# Yield loss from a spread of ion energies

When the etch yield grows as the square root of the ion energy and every ion arrives above threshold, a spread of energies removes less material per ion than a single energy with the same mean. Two energy levels are enough to show this loss in closed form. The same two-level formula then gives a lower and an upper bound on the loss for the arcsine distribution produced by a model radio-frequency sheath.

## Yield law and conventions

The yield $Y$ is the number of substrate atoms removed per incident ion. For an ion of kinetic energy $E$ we take

$$
Y(E)=A\left(\sqrt{E}-\sqrt{E_{\rm th}}\right)\quad\text{for } E\ge E_{\rm th}, \tag{1}
$$

and $Y=0$ below the threshold $E_{\rm th}$. The premises are that ions arrive at normal incidence, that each acts independently of the others, and that the surface is held in a fixed state. The coefficient $A>0$ and the threshold are thus constants that do not depend on the energy distribution. With energies in eV, $A$ has the unit eV$^{-1/2}$.

Angle brackets denote an average over the ions that arrive at the surface, so the distribution is weighted by flux. The mean energy is $E_m=\langle E\rangle$ and the variance is $\sigma^2=\langle(E-E_m)^2\rangle$. An ion flux $\Gamma$ onto a solid of atomic density $n$ gives an ion-driven etch rate $\Gamma\langle Y\rangle/n$. At fixed flux, a fractional loss of mean yield is therefore the same fractional loss of that rate.

We define the yield loss by comparing two beams with the same flux and the same mean energy, one of them monoenergetic:

$$
L=Y(E_m)-\langle Y\rangle .
$$

Until the last section, every ion has $E\ge E_{\rm th}$. Equation (1) then applies to all of them, and the threshold term cancels:

$$
L=A\left(\sqrt{E_m}-\langle\sqrt{E}\rangle\right). \tag{2}
$$

The task is to compare the root of the mean energy with the mean of the root.

## The smallest model: two energy levels

A single level has no spread, and Eq. (2) gives it no loss. The smallest model with a spread has two levels. Let half of the ions arrive with energy $E_m+\delta$ and half with $E_m-\delta$, where $0\le\delta\le E_m-E_{\rm th}$. The mean is $E_m$ and the variance is $\delta^2$.

Write $S$ for the mean root of the energy in this model:

$$
S=\tfrac12\left(\sqrt{E_m+\delta}+\sqrt{E_m-\delta}\right).
$$

On squaring, the terms linear in $\delta$ cancel and the cross term remains:

$$
S^2=\tfrac12\left(E_m+\sqrt{E_m^2-\delta^2}\right). \tag{3}
$$

By Eq. (1), $S^2$ is the energy of the monoenergetic beam that has the same yield as the two-level beam. It equals $E_m$ at $\delta=0$ and falls steadily as $\delta$ grows.

The shortfall $E_m-S^2$ is the right side of Eq. (3) with the sign of the square root reversed. The product of the two expressions is a difference of squares:

$$
S^2\left(E_m-S^2\right)=\frac{\delta^2}{4}. \tag{4}
$$

Now write $\sqrt{E_m}-S=(E_m-S^2)/(\sqrt{E_m}+S)$ and use Eq. (4). The loss of the two-level model is

$$
L_2(\delta)=A\left(\sqrt{E_m}-S\right)=\frac{A\,\delta^2}{4S^2\left(\sqrt{E_m}+S\right)}. \tag{5}
$$

Every factor on the right is positive for $\delta>0$. The faster ions thus gain less yield than the slower ions lose, at every splitting in the allowed range.

For small $\delta/E_m$, $S$ tends to $\sqrt{E_m}$ and the denominator of Eq. (5) tends to $8E_m^{3/2}$. Since $S\le\sqrt{E_m}$, this limit is also the largest value of the denominator, so

$$
L_2(\delta)\ge\frac{A\,\delta^2}{8E_m^{3/2}}, \tag{6}
$$

and the ratio of the two sides tends to 1 as $\delta\to0$. The leading loss is proportional to the variance.

## The general statement

Both properties, the sign and the leading dependence on variance, carry over to other distributions above threshold. Expand a square and average it, using $\langle E\rangle=E_m$:

$$
\left\langle\left(\sqrt{E}-\sqrt{E_m}\right)^2\right\rangle=2E_m-2\sqrt{E_m}\,\langle\sqrt{E}\rangle .
$$

The right side is $2\sqrt{E_m}$ times the bracket in Eq. (2). Hence

$$
L=\frac{A}{2\sqrt{E_m}}\left\langle\left(\sqrt{E}-\sqrt{E_m}\right)^2\right\rangle\ge0. \tag{7}
$$

**With all ions above threshold, the mean yield never exceeds the yield at the mean energy.** The loss vanishes when all ions have the same energy and is positive otherwise. This is Jensen's inequality for the concave function $\sqrt{E}$, with the deficit written out.

To bring in the variance, substitute $\sqrt{E}-\sqrt{E_m}=(E-E_m)/(\sqrt{E}+\sqrt{E_m})$ in Eq. (7). If all energies lie between $E_{\min}$ and $E_{\max}$, replacing $E$ in the denominator by these extremes gives

$$
\frac{A\sigma^2}{2\sqrt{E_m}\left(\sqrt{E_{\max}}+\sqrt{E_m}\right)^2}\le L\le\frac{A\sigma^2}{2\sqrt{E_m}\left(\sqrt{E_{\min}}+\sqrt{E_m}\right)^2}.
$$

As the range shrinks towards $E_m$, the ratio of the two bounds tends to 1, and

$$
L\simeq\frac{A\,\sigma^2}{8E_m^{3/2}}. \tag{8}
$$

This is the two-level limit with $\delta^2$ replaced by $\sigma^2$. A two-level model therefore reproduces the leading loss of a narrow distribution if it has the same mean and variance.

## The distribution behind a radio-frequency sheath

Take a planar, collisionless model sheath of fixed thickness $d$ with a spatially uniform field. The voltage across it is a bias $V_0$ plus a sinusoid of amplitude $V_1<V_0$ and angular frequency $\omega=2\pi f$. Ions of mass $M$ and charge $q>0$ enter at rest and at a constant rate, so their entry phase $\varphi$ is uniformly distributed over a period.

With time $t$ counted from the entry of an ion, its velocity $v$ obeys

$$
M\frac{dv}{dt}=\frac{q}{d}\left[V_0+V_1\sin(\varphi+\omega t)\right].
$$

For $V_1=0$ the acceleration is constant. The transit time and the velocity are then

$$
\tau=d\sqrt{\frac{2M}{qV_0}},\qquad v_0(t)=\frac{2d\,t}{\tau^2}.
$$

The arrival energy is the work done by the field. The bias contributes $qV_0$ whatever the motion, because the ion covers the distance $d$. To first order in $V_1/V_0$, the work of the oscillating field is evaluated along the unperturbed motion:

$$
E=qV_0+\frac{qV_1}{d}\int_0^\tau v_0(t)\sin(\varphi+\omega t)\,dt
=qV_0+\frac{2qV_1}{\theta^2}\int_0^\theta u\sin(\varphi+u)\,du .
$$

Here $u=\omega t$, and $\theta=\omega\tau$ is the phase that elapses during the transit. The last integral is the imaginary part of $e^{i\varphi}$ times

$$
\int_0^\theta u\,e^{iu}\,du=(1-i\theta)e^{i\theta}-1 .
$$

The energy is therefore a sinusoid in the entry phase, with an amplitude set by the modulus of this expression:

$$
E=E_m+\frac{W}{2}\sin\psi,\qquad E_m=qV_0,\qquad W=2qV_1\,g(\theta), \tag{9}
$$

$$
g(\theta)=\frac{2}{\theta^2}\sqrt{\theta^2+2-2\theta\sin\theta-2\cos\theta}. \tag{10}
$$

The phase $\psi$ differs from $\varphi$ by a constant and is also uniform. The full width $W$ is the distance from the lowest to the highest energy. We adopt the first-order energies of Eq. (9) as the definition of the model distribution.

The modulus of the integral cannot exceed $\int_0^\theta u\,du=\theta^2/2$, so $g\le1$. The condition $q(V_0-V_1)\ge E_{\rm th}$ thus keeps all ions of this distribution above threshold for any thickness and frequency. For a short transit $g\to1$, and for a long transit $g\simeq2/\theta$.

Each energy inside the range occurs at two phases per period. The probability density is $2/(2\pi\,|dE/d\psi|)$, which is the arcsine distribution

$$
p(E)=\frac{1}{\pi\sqrt{(W/2)^2-(E-E_m)^2}},\qquad |E-E_m|<\frac{W}{2}.
$$

It has a peak at each edge. Since $\langle\sin^2\psi\rangle=\tfrac12$, its variance is $\sigma^2=W^2/8$. Equation (8) then gives the leading loss for small $W/E_m$:

$$
\boxed{L_0=\frac{A\,W^2}{64\,E_m^{3/2}}} \tag{11}
$$

For a width that is not small, put $\sin\psi=1-2\sin^2\chi$, with $\chi$ uniform between 0 and $\pi/2$. Then $E=E_{\max}-W\sin^2\chi$, where $E_{\max}=E_m+W/2$, and Eq. (2) becomes

$$
L_{\rm arc}=A\left[\sqrt{E_m}-\frac{2}{\pi}\sqrt{E_{\max}}\;\mathcal{E}\!\left(\frac{W}{E_{\max}}\right)\right]. \tag{12}
$$

Here $\mathcal{E}(m)=\int_0^{\pi/2}\sqrt{1-m\sin^2\chi}\,d\chi$ is the complete elliptic integral of the second kind with parameter $m$.

## Two-level bounds on the arcsine loss

Matching the variance $W^2/8$ fixes the half-splitting of the two-level model:

$$
\delta=\frac{W}{2\sqrt2}.
$$

With this choice the right side of Eq. (6) equals $L_0$. The matched levels lie inside the peaks of the arcsine distribution. Placing them on the peaks, at $\delta=W/2$, would give a variance of $W^2/4$ and twice the leading loss.

A second way to match the variance is to put a quarter of the ions on each peak and the other half at $E_m$. The ions at $E_m$ contribute no loss, so this three-level distribution has the loss $\tfrac12L_2(W/2)$.

To compare the three distributions, write each as $E=E_m(1+xs)$, with $x=W/(2E_m)$ and a variable $s$ distributed symmetrically between $-1$ and 1. The binomial series of $\sqrt{1+xs}$ converges absolutely for $x\le1$, and its odd powers average to zero. Equation (2) becomes

$$
L=A\sqrt{E_m}\sum_{k=1}^{\infty}b_k\,\langle s^{2k}\rangle\,x^{2k},\qquad b_k=-\binom{1/2}{2k}. \tag{13}
$$

The first coefficients are $b_1=1/8$ and $b_2=5/128$. Every $b_k$ is positive, because the numerator of the binomial coefficient contains $2k-1$ negative factors. The distributions differ through their moments:

| Distribution | $\langle s^2\rangle$ | $\langle s^4\rangle$ | $\langle s^{2k}\rangle$ | $L/L_0$ to order $x^2$ |
|---|---|---|---|---|
| Two matched levels | $1/2$ | $1/4$ | $2^{-k}$ | $1+\frac{5}{32}x^2$ |
| Arcsine | $1/2$ | $3/8$ | $\langle\sin^{2k}\psi\rangle$ | $1+\frac{15}{64}x^2$ |
| Three levels | $1/2$ | $1/2$ | $1/2$ | $1+\frac{5}{16}x^2$ |

All three have the leading loss $L_0$. The two matched levels also reproduce two thirds of the first correction for the arcsine distribution.

The arcsine moments lie between the other two at every order. Jensen's inequality for the convex $k$-th power gives $\langle s^{2k}\rangle\ge\langle s^2\rangle^k=2^{-k}$. The condition $|s|\le1$ gives $\langle s^{2k}\rangle\le\langle s^2\rangle=\tfrac12$. Since all terms of Eq. (13) are positive, the losses are ordered in the same way:

$$
L_0\le L_2\!\left(\frac{W}{2\sqrt2}\right)\le L_{\rm arc}\le\frac12L_2\!\left(\frac{W}{2}\right). \tag{14}
$$

This holds for every width with $E_m-W/2\ge E_{\rm th}$.

The positive terms also make $L_{\rm arc}/L_0$ increase with $x$. Its largest value is reached at $x=1$, a width that requires a zero threshold. There $\mathcal{E}(1)=1$, and Eq. (12) gives $L_{\rm arc}/L_0=16(1-2\sqrt2/\pi)$, which is 1.59. Equation (11) thus underestimates the arcsine loss by at most this factor.

## Numbers for Br⁺ on a model silicon surface

Take singly charged bromine ions of mass 79.9 amu and a frequency of 13.56 MHz. The bias is 100 V and the amplitude is 50 V. The sheath thickness is assumed to be 0.3 mm. For the silicon surface we assume a coefficient $A$ of 0.2 eV$^{-1/2}$ and a threshold of 25 eV. The yields and losses that follow belong to this model and its assumed parameters.

The transit time is 38.6 ns, so $\theta$ is 3.29 and Eq. (10) gives 0.734 for $g$. The distribution has a mean of 100 eV and a full width of 73.4 eV. It extends from 63.3 eV to 137 eV, entirely above threshold. A monoenergetic beam at the mean energy would have a yield of 1.0000.

The matched half-splitting $\delta$ is 25.9 eV. The upper level, at 126 eV, has a yield of 1.2445. The lower level, at 74.1 eV, has a yield of 0.7211. The upper level gains 0.2445 while the lower one loses 0.2789, and the mean yield is 0.9828.

The four quantities of Eq. (14) are:

| Quantity | Loss (atoms per ion) | Share of $Y(E_m)$ (%) |
|---|---|---|
| Leading term $L_0$ | 0.01683 | 1.683 |
| Two matched levels | 0.01720 | 1.720 |
| Arcsine, Eq. (12) | 0.01740 | 1.740 |
| Three levels | 0.01760 | 1.760 |

A full width of 73.4 % of the mean energy thus costs 1.74 % of the ion-driven etch rate. The two-level loss falls short of the arcsine loss by 1.1 % of the latter, and the leading term by 3.2 %.

The next table treats the width as a free variable at the same mean energy. All ions remain above threshold in every row.

| $W/E_m$ | $L_0$ | Two levels, $L/L_0$ | Arcsine, $L/L_0$ | Three levels, $L/L_0$ |
|---|---|---|---|---|
| 0.2 | 0.00125 | 1.0016 | 1.0024 | 1.0031 |
| 0.5 | 0.00781 | 1.0099 | 1.0151 | 1.0202 |
| 1.0 | 0.0312 | 1.0419 | 1.0661 | 1.0904 |
| 1.4 | 0.0612 | 1.0883 | 1.1494 | 1.2117 |

Because the ratio increases with width, the arcsine loss exceeds $L_0$ by at most 6.6 % for all $W\le E_m$.

How closely do the two bounds of Eq. (14) enclose the arcsine loss as the distribution widens? The plot shows $L/L_0$ for the three distributions at a mean energy of 100 eV, up to $W/E_m$ of 1.5, where the lowest energy reaches threshold; the vertical line marks the sheath of thickness 0.3 mm. All three ratios rise from 1 and draw apart as the width grows, with the arcsine loss staying about midway between its bounds.

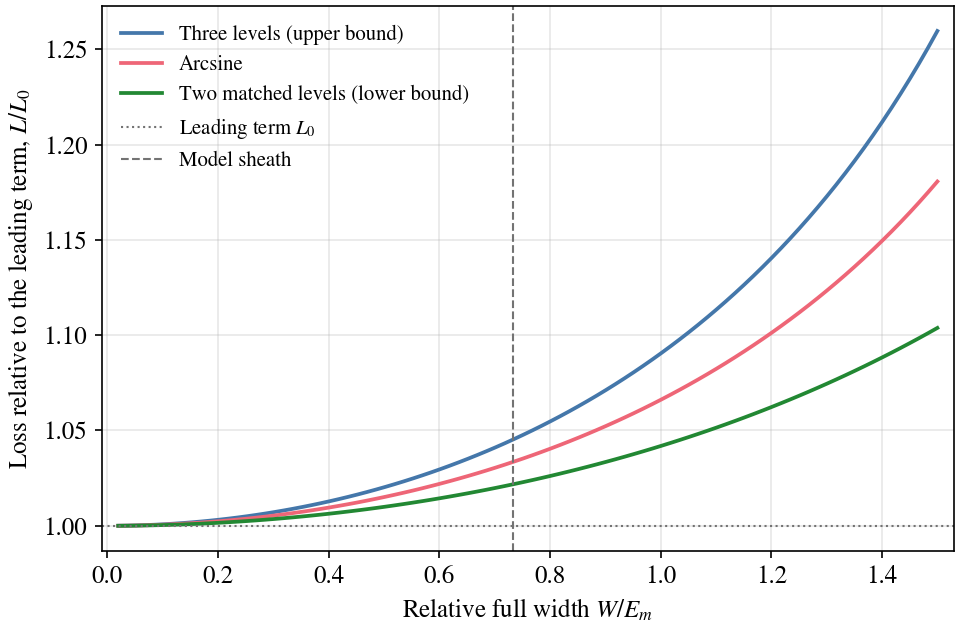

## Consequences for setting a process

**Fractional loss.** The threshold drops out of $L$, but it enters the fractional loss through $Y(E_m)$:

$$
\frac{L_0}{Y(E_m)}=\frac{(W/E_m)^2}{64\left(1-\sqrt{E_{\rm th}/E_m}\right)} .
$$

The coefficient $A$ cancels. Under the same ion distribution, a surface with a higher threshold loses a larger fraction of its yield.

**Frequency, thickness and mass.** For $\theta\gg1$, Eqs. (9) and (10) give $W\simeq4qV_1/\theta$. Inserting this width in Eq. (11), with $\theta^2=2M\omega^2d^2/(qV_0)$, gives

$$
L_0\simeq\frac{A\,q^2V_1^2}{8M\omega^2d^2\sqrt{qV_0}} .
$$

In this limit, at fixed voltages and fixed $A$, doubling the frequency or the thickness divides the loss by four, and doubling the ion mass halves it. With the assumed thickness raised to 2 mm, Eqs. (9), (10) and (12) give a width of 9.13 eV and a fractional loss of 0.0261 %.

**Restoring the yield.** In the two-level model, keep $\delta$ fixed and raise the mean energy by $\delta^2/(4E_m)$. The new levels are perfect squares:

$$
E_m+\frac{\delta^2}{4E_m}\pm\delta=\left(\sqrt{E_m}\pm\frac{\delta}{2\sqrt{E_m}}\right)^2 .
$$

Their mean root is $\sqrt{E_m}$, so this shift restores the yield $Y(E_m)$. For the matched splitting the shift is $W^2/(32E_m)$, which is 1.68 eV for the sheath of thickness 0.3 mm.

## Why the threshold premise is needed

Let the lower of the two levels fall below threshold, so that $E_m-E_{\rm th}<\delta\le E_m$, with $E_m>E_{\rm th}$. Its yield stays at zero as $\delta$ grows, while the upper level continues to gain. The mean yield is

$$
\langle Y\rangle=\frac{A}{2}\left(\sqrt{E_m+\delta}-\sqrt{E_{\rm th}}\right).
$$

This exceeds $Y(E_m)$ when $\sqrt{E_m+\delta}>2\sqrt{E_m}-\sqrt{E_{\rm th}}$. Squaring and factoring gives the condition $\delta>\delta_*$, where

$$
\delta_*=\left(\sqrt{E_m}-\sqrt{E_{\rm th}}\right)\left(3\sqrt{E_m}-\sqrt{E_{\rm th}}\right). \tag{15}
$$

Such a splitting is available if $\delta_*<E_m$.

For the same model surface at a mean energy of 36 eV, the lower level reaches threshold at a half-splitting of 11 eV, and $\delta_*$ is 13 eV. A half-splitting of 20 eV gives a mean yield of 0.248, against 0.200 for the monoenergetic beam. A spread that reaches below threshold can therefore raise the mean yield, and the inequality $\langle Y\rangle\le Y(E_m)$ requires the premise on the threshold to hold as a general statement.